# Three-point extrapolation with a variable exponent

**Problem.** From three energies in a sequence of basis sets, determine the limit, the amplitude and the exponent of an inverse-power law. Find the condition under which a solution exists, prove that it is unique, and find how errors in the energies pass into the limit. Apply the result to a Q56 sequence.

## Premises and notation

1. The basis sets belong to one family labelled by the cardinal number $X$, with D, T, Q standing for $X=2,3,4$. Three members $0<X_1<X_2<X_3$ are used.
2. The energies $E_1,E_2,E_3$ refer to the same state, Hamiltonian and method, with the same electrons correlated.
3. The dependence on $X$ is taken to be

$$E(X)=E_\infty+A\,X^{-\alpha},\qquad A\neq0,\quad \alpha>0, \tag{1}$$

with $E_\infty$, $A$ and $\alpha$ independent of $X$. The condition $\alpha>0$ makes $E_\infty$ the limit of $E(X)$ as $X\to\infty$. Equation (1) is a premise, and "limit" below means the limit of this law.

Define the decrements, their ratio and the logarithmic steps:

$$D_1=E_1-E_2,\qquad D_2=E_2-E_3,\qquad r=\frac{D_1}{D_2},$$

$$a=\ln\frac{X_2}{X_1}>0,\qquad b=\ln\frac{X_3}{X_2}>0.$$

The law (1) is strictly monotonic in $X$, so data with a vanishing decrement cannot satisfy it. From here on $D_1$ and $D_2$ are nonzero.

## Step 1. Eliminate the two linear parameters

Subtracting (1) at neighbouring points removes $E_\infty$:

$$D_1=A\left(X_1^{-\alpha}-X_2^{-\alpha}\right),\qquad D_2=A\left(X_2^{-\alpha}-X_3^{-\alpha}\right). \tag{2}$$

Dividing removes $A$. Multiply the numerator and the denominator by $X_2^{\alpha}$ and use $(X_2/X_1)^\alpha=e^{a\alpha}$ and $(X_2/X_3)^\alpha=e^{-b\alpha}$. The exponent must then solve

$$r=f(\alpha),\qquad f(\alpha)=\frac{X_1^{-\alpha}-X_2^{-\alpha}}{X_2^{-\alpha}-X_3^{-\alpha}}=\frac{e^{a\alpha}-1}{1-e^{-b\alpha}}. \tag{3}$$

The energies enter this equation through the single number $r$, and the basis sets through $a$ and $b$.

## Step 2. Show that the right side increases strictly

For $\alpha\neq0$,

$$\int_0^a e^{\alpha t}\,dt=\frac{e^{a\alpha}-1}{\alpha},\qquad \int_0^b e^{-\alpha t}\,dt=\frac{1-e^{-b\alpha}}{\alpha}.$$

The factor $1/\alpha$ cancels in the quotient, so

$$f(\alpha)=\frac{\int_0^a e^{\alpha t}\,dt}{\int_0^b e^{-\alpha t}\,dt}. \tag{4}$$

This form is defined and smooth for every real $\alpha$, and it extends $f$ through $\alpha=0$. Both integrals are positive. For each $t>0$ the upper integrand increases strictly with $\alpha$ and the lower one decreases strictly. The numerator therefore rises while the denominator falls, and $f$ is strictly increasing on the whole real line.

## Step 3. Find the range of the right side

At $\alpha=0$ the integrals in (4) equal $a$ and $b$, which gives

$$f(0)=r_0,\qquad r_0=\frac ab=\frac{\ln(X_2/X_1)}{\ln(X_3/X_2)}. \tag{5}$$

For $\alpha>0$ the denominator $1-e^{-b\alpha}$ in (3) lies between 0 and 1. Hence $f(\alpha)>e^{a\alpha}-1$, and $f\to\infty$ as $\alpha\to\infty$. As $\alpha\to-\infty$ the numerator tends to $-1$ and the denominator to $-\infty$, so $f\to0$ from above.

By the intermediate value theorem the continuous function $f$ takes every positive value, and by Step 2 it takes each value once. Positive exponents correspond to the interval $(r_0,\infty)$ and negative exponents to $(0,r_0)$.

## Step 4. State the solvability condition and the limit

**Result.** Three energies can be represented by (1) if and only if

$$\boxed{\;\frac{E_1-E_2}{E_2-E_3}>\frac{\ln(X_2/X_1)}{\ln(X_3/X_2)}\;} \tag{6}$$

The representation is then unique. Its exponent is the root of (3), and

$$A=\frac{D_2}{X_2^{-\alpha}-X_3^{-\alpha}},\qquad \boxed{\;E_\infty=E_3-h(\alpha)\,D_2\;},\qquad h(\alpha)=\frac{1}{e^{b\alpha}-1}. \tag{7}$$

*Necessity and uniqueness.* If (1) holds, then $r=f(\alpha)>f(0)=r_0$, and Step 3 allows one value of $\alpha$. The second equation of (2) fixes $A$. It follows that $AX_3^{-\alpha}=D_2/[(X_3/X_2)^\alpha-1]=hD_2$, and (1) at $X_3$ fixes $E_\infty$ as in (7).

*Sufficiency.* If $r>r_0$, Step 3 supplies a positive root. With the parameters (7), the law gives $E(X_3)=E_3$ and $E(X_2)-E(X_3)=D_2$. It also gives $E(X_1)-E(X_2)=f(\alpha)D_2=rD_2=D_1$. All three energies are reproduced, and $A\neq0$ because $D_2\neq0$.

The remaining cases follow from the same equations.

- For $r=r_0$ the root is $\alpha=0$, at which (1) is a constant and cannot give nonzero decrements. Here $D_1/a=D_2/b$, so the three points lie on a straight line when plotted against $\ln X$.
- For $0<r<r_0$ the root is negative. The power law through the points diverges as $X\to\infty$, and its constant term is not a limit.
- For $r<0$ the energies are not monotonic. There is no real root, since $f>0$.

For consecutive cardinal numbers, $X_1X_3=X_2^2-1<X_2^2$. Thus $X_2/X_1>X_3/X_2$, which means $a>b$ and $r_0>1$. Decrements that have one sign and shrink, that is $r>1$, are therefore not sufficient for a solution.

| Sequence | $X_1,X_2,X_3$ | Threshold $r_0$ | Ratio $f(3)$ that gives $\alpha=3$ |
|---|---|---|---|
| DTQ | 2, 3, 4 | 1.409 | 4.108 |
| TQ5 | 3, 4, 5 | 1.289 | 2.808 |
| Q56 | 4, 5, 6 | 1.224 | 2.262 |

A two-point extrapolation from $X_2$ and $X_3$ with the exponent fixed at 3 is (7) with $h(3)$ in place of $h(\alpha)$. Since $f$ increases and $h$ decreases for $\alpha>0$, the three-point correction $hD_2$ is smaller in magnitude than the two-point correction when $r>f(3)$. It is larger when $r_0<r<f(3)$.

## Step 5. Bracket the root

Take the logarithmic derivative of (3) and of (4):

$$g(\alpha)=\frac{d\ln f}{d\alpha}=\frac{a}{1-e^{-a\alpha}}-\frac{b}{e^{b\alpha}-1}=\frac{\int_0^a t\,e^{\alpha t}\,dt}{\int_0^a e^{\alpha t}\,dt}+\frac{\int_0^b t\,e^{-\alpha t}\,dt}{\int_0^b e^{-\alpha t}\,dt}. \tag{8}$$

The last two terms are weighted means of $t$ over $[0,a]$ and $[0,b]$. At $\alpha=0$ the weights are uniform, so $g(0)=(a+b)/2$. For $\alpha>0$, the substitution $u=t-a/2$ gives

$$\int_0^a\left(t-\frac a2\right)e^{\alpha t}\,dt=2e^{a\alpha/2}\int_0^{a/2}u\sinh(\alpha u)\,du>0.$$

The first mean thus lies between $a/2$ and $a$. The same identity with $b$ for $a$ and $-\alpha$ for $\alpha$ has the opposite sign, so the second mean lies between 0 and $b/2$. Adding them gives $a/2<g<a+b/2$.

Put $L=\ln(r/r_0)$, which is positive under (6). Integrating $g$ from 0 to the root gives $L$, and the bounds on $g$ become

$$\frac{L}{a+b/2}<\alpha<\frac{L}{a/2}. \tag{9}$$

The continuous function $f-r$ changes sign once on this interval, so bisection converges to the root.

## Step 6. Examine the approach to the threshold

Let $r\to r_0$ from above at fixed $D_2$. Then $L\to0$, and (9) forces $\alpha\to0$. In this limit $L/\alpha\to g(0)=(a+b)/2$ and $\alpha h\to1/b$, so to leading order

$$\alpha\simeq\frac{L}{(a+b)/2},\qquad E_3-E_\infty\simeq\frac{a+b}{2b}\,\frac{D_2}{L}. \tag{10}$$

The correction diverges although the three energies stay finite. Condition (6) guarantees a solution but places no bound on the size of the correction.

## Step 7. Propagate errors in the energies

Since $g>0$, the implicit function theorem makes $\alpha$ a smooth function of the energies wherever (6) holds. Differentiating $\ln f(\alpha)=\ln r$ gives

$$d\alpha=\frac1g\left(\frac{dD_1}{D_1}-\frac{dD_2}{D_2}\right).$$

From (7), $dh/d\alpha=-b\,h(1+h)$. Therefore

$$dE_\infty=dE_3-h\,dD_2+K\left(\frac{dD_1}{r}-dD_2\right),\qquad K=\frac{b\,h(1+h)}{g}>0.$$

Inserting $dD_1=dE_1-dE_2$ and $dD_2=dE_2-dE_3$ gives $dE_\infty=c_1\,dE_1+c_2\,dE_2+c_3\,dE_3$, with

$$c_1=\frac Kr,\qquad c_2=-\left(h+K+\frac Kr\right),\qquad c_3=1+h+K. \tag{11}$$

The weights sum to 1, so a common shift of the three energies shifts the limit by the same amount. If each energy has an error of magnitude at most $\varepsilon$, the error of the limit is, to first order in $\varepsilon$, at most $\Lambda\varepsilon$, where

$$\Lambda=|c_1|+|c_2|+|c_3|=1+2\left[h+K\left(1+\frac1r\right)\right]. \tag{12}$$

Errors of magnitude $\varepsilon$ and alternating sign attain this bound. With a fixed exponent $d\alpha=0$, and the factor is (12) without the term in $K$. Fitting the exponent thus amplifies errors more than holding it at the same value.

## Numerical illustration: a Q56 sequence for a model carbon atom

Consider a model of the coupled-cluster singles and doubles (CCSD) correlation energy of a free carbon atom. The three energies below are assumed round values, in millihartree ($\mathrm{m}E_\mathrm{h}$), and all results belong to this model.

| Basis | $X$ | Assumed energy / $\mathrm{m}E_\mathrm{h}$ |
|---|---|---|
| Q | 4 | -95.0 |
| 5 | 5 | -97.0 |
| 6 | 6 | -97.8 |

**Solvability.** The decrements are $D_1$ = 2.0 $\mathrm{m}E_\mathrm{h}$ and $D_2$ = 0.8 $\mathrm{m}E_\mathrm{h}$, so $r$ = 2.50. The logarithmic steps are $a$ = 0.2231 and $b$ = 0.1823. The ratio exceeds $r_0$ = 1.224, and a unique positive exponent exists. With the first two energies held fixed, (6) requires $0<D_2<D_1/r_0$, so the $X=6$ energy must lie strictly between -98.63 and -97.00 $\mathrm{m}E_\mathrm{h}$.

**Exponent.** With $L$ = 0.7142, the bracket (9) runs from 2.27 to 6.40. Solving (3) in it gives $\alpha$ = 3.482.

**Limit.** Equation (7) gives $h$ = 1.128 and $A$ = 462 $\mathrm{m}E_\mathrm{h}$. The correction is $hD_2$ = 0.902 $\mathrm{m}E_\mathrm{h}$, and the extrapolated correlation energy is

$E_\infty$ = **-98.70** $\mathrm{m}E_\mathrm{h}$.

**Comparison with a fixed exponent.** The two-point formula with exponent 3 has $h(3)$ = 1.374 and gives -98.90 $\mathrm{m}E_\mathrm{h}$. The three-point limit lies above this by 0.20 $\mathrm{m}E_\mathrm{h}$, as Step 4 requires for $D_2>0$ and $r>f(3)$ = 2.262.

The three-point correction $h(\alpha)D_2$ is compared with the two-point correction $h(3)D_2$ in the figure, as the $X=6$ energy $E_3$ varies with $E_1$ = -95.0 and $E_2$ = -97.0 $\mathrm{m}E_\mathrm{h}$ held fixed. The curves cross at $E_3$ = -97.88 $\mathrm{m}E_\mathrm{h}$, where $r=f(3)$, and the model value of -97.8 $\mathrm{m}E_\mathrm{h}$ lies just to the right, where the fitted exponent gives the smaller correction. To the left the three-point correction grows without bound as $E_3$ approaches the threshold at -98.63 $\mathrm{m}E_\mathrm{h}$, while the two-point correction stays finite.

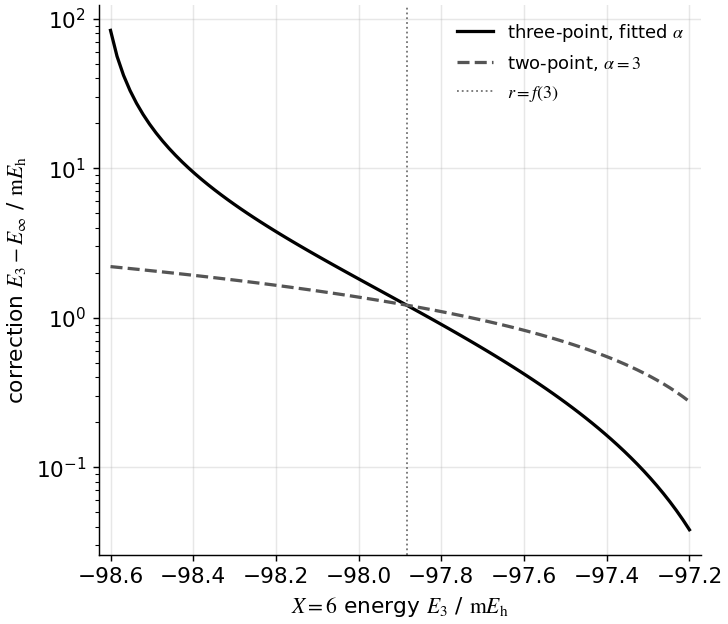

**Sensitivity.** At the root, $g$ = 0.2075 and $K$ = 2.109. The weights (11) are $c_1$ = 0.843, $c_2$ = -4.080 and $c_3$ = 4.236. They give $\Lambda$ = 9.16, against 3.75 for the exponent fixed at 3. An assumed error of at most 0.01 $\mathrm{m}E_\mathrm{h}$ in each energy therefore moves the three-point limit, to first order, by at most 0.092 $\mathrm{m}E_\mathrm{h}$.